# Random-dopant spread of the neutral cell threshold

## Statement

A floating-gate cell has a p-type body with acceptor profile $N(x)$, depth $x$ below the oxide, and gate area $A=WL$. With zero floating-gate charge, its control-gate threshold has standard deviation

$$\sigma=\frac{q\,t_{ox}}{\alpha_G\varepsilon_{ox}}\left[\frac1A\int_0^{W_d}N(x)\left(1-\frac{x}{W_d}\right)^2dx\right]^{1/2}.$$

For uniform doping $N_A$,

$$\sigma_0=\frac{q\,t_{ox}}{\alpha_G\varepsilon_{ox}}\sqrt{\frac{N_AW_0}{3WL}},\qquad W_0=\sqrt{\frac{2\varepsilon_s\psi_s}{qN_A}}.$$

Premises: full depletion to $W_d$, complete ionisation, independent Poisson dopants, each charge averaged over $A$, linear response, and fixed threshold surface potential $\psi_s$. The gate stack is two parallel-plate capacitors in series, with tunnel-oxide thickness $t_{ox}$ and interpoly equivalent oxide thickness $t_{pp}$, so $\alpha_G=t_{ox}/(t_{ox}+t_{pp})$.

## Dimensionless form

Let $V_1=qt_{ox}/(\alpha_G\varepsilon_{ox}A)$ be the shift from one surface charge and $n=N_AW_0A$ the mean dopant count. An undoped surface layer of thickness $d$ above doping $N_A$ adds the group $u=d/W_0$:

$$\frac{\sigma}{V_1}=\sqrt{\frac n3}\,G(u),\qquad G=\frac{(\sqrt{1+u^2}-u)^{3/2}}{\sqrt{1+u^2}}.$$

## Regimes

| Varied | Small | Large | Crossover |
|---|---|---|---|
| $d$ | $G\simeq1-\frac32u$ | $G\simeq\dfrac{1-7/(8u^2)}{2\sqrt2\,u^{5/2}}$ | $u_*=8^{-1/5}$ |
| $N_A$, fixed $d>0$, $\psi_s$ | $\sigma\propto N_A^{1/4}(1-\frac32u)$ | $\sigma\propto N_A^{-1}(1-\frac{7}{8u^2})$ | $u_*=8^{-1/5}$ |
| $t_{ox}$, fixed $t_{pp}$ | $\sigma\propto t_{pp}(1+t_{ox}/t_{pp})$ | $\sigma\propto t_{ox}(1+t_{pp}/t_{ox})$ | $\alpha_G=\frac12$ |
| $A$, $d=0$ | $R\simeq\sigma_0(1+\frac32n)$ | $R\simeq V_B(1+\frac1{6n})$ | $n=\frac13$ |

Here $V_B=nV_1$ is the mean depletion term and $R=\sqrt{V_B^2+\sigma_0^2}$ its root mean square. The small-$A$ branch is formal: the relative count spread $n^{-1/2}$ exceeds one there, against the small-fluctuation premise. At fixed $t_{ox}$ and $t_{pp}$, $\sigma\propto A^{-1/2}$.

If $\psi_s=(2k_BT/q)\ln(N_A/n_i)$ instead varies with doping, then for $d=0$

$$\frac{d\ln\sigma_0}{d\ln N_A}=\frac14+\frac{1}{4\ln(N_A/n_i)}.$$

## Numbers

Given: $W=L=$ 25 nm, $N_A=$ 2 × 10¹⁸ cm$^{-3}$, $\alpha_G=$ 0.6. Assumed for the model: $t_{ox}=$ 8 nm, relative permittivities 4 (oxide) and 12 (semiconductor), $T=$ 300 K, $n_i=$ 10¹⁰ cm$^{-3}$.

- $\psi_s=$ 0.988 V, $W_0=$ 25.6 nm, $n=$ 32.0.
- $V_1=$ 96.5 mV, $\sigma_0=$ 315 mV.
- The doping exponent is 0.263.
- $t_{pp}=$ 5.33 nm, so the cell lies on the large-$t_{ox}$ side.
- The area crossover is a square of side 2.55 nm.
- The layer crossover is $d_*=$ 16.9 nm. An assumed $d=$ 5 nm lies below it and gives $\sigma=$ 231 mV; at this $d$ and $\psi_s$ the doping crossover is 2.28 × 10¹⁹ cm$^{-3}$.

## Proof

**Weight.** Poisson's equation gives $\psi_s=(q/\varepsilon_s)\int_0^{W_d}xN\,dx$. Add a sheet of $\delta D$ acceptors per area at $x$. Fixed $\psi_s$ requires $x\,\delta D+W_dN(W_d)\,\delta W_d=0$, with $N(W_d)>0$. The depletion charge magnitude per area therefore grows by

$$\delta Q=q[\delta D+N(W_d)\delta W_d]=q\,\delta D(1-x/W_d).$$

The neutral floating gate passes this charge to both capacitors, so the threshold rises by $\delta Q(t_{ox}+t_{pp})/\varepsilon_{ox}=\delta Q\,t_{ox}/(\alpha_G\varepsilon_{ox})$.

**Variance.** A slab $dx$ has areal-density variance $N\,dx/A$. Summing independent slabs gives the general formula; uniform doping gives $\int_0^{W_0}(1-x/W_0)^2dx=W_0/3$.

**Layer.** Fixed $\psi_s$ gives $W_d^2=W_0^2+d^2$. The integral is $N_AW_d(1-d/W_d)^3/3$, which yields $G$. Expanding $G$ gives both limits; equating their leading terms gives $u_*$. Since $u\propto N_A^{1/2}$ and $\sigma\propto N_A^{1/4}G$, the doping powers follow.

The full $G(u)$ is compared with its leading limits, $1$ for a thin layer and $1/(2\sqrt2\,u^{5/2})$ for a thick one, at fixed $N_A$ and $\psi_s$. It lies below both and bends gradually from one to the other: at $u_*$, where the limits cross at 1, the full value is only 0.33.

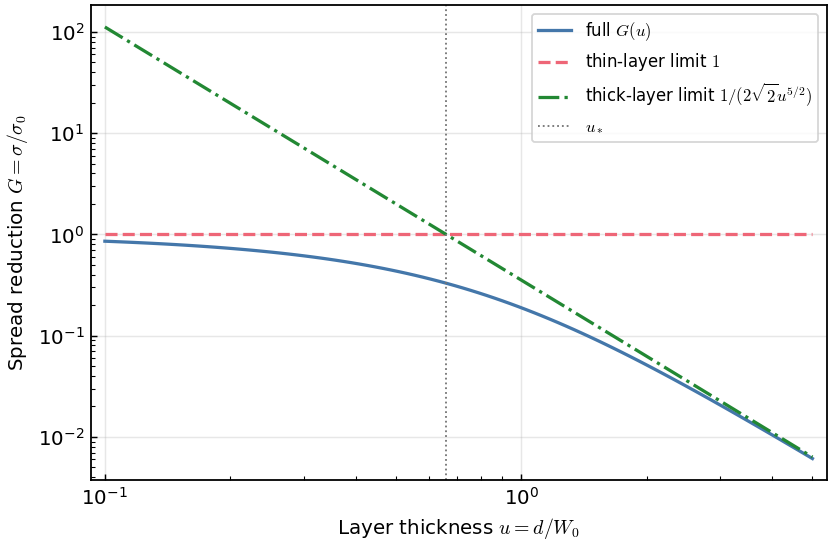

**Remaining entries.** The $t_{ox}$ row follows from $t_{ox}/\alpha_G=t_{ox}+t_{pp}$. The area row follows from $\sigma_0/V_B=1/\sqrt{3n}$. The doping exponent follows from $\sigma_0\propto(N_A\psi_s)^{1/4}$.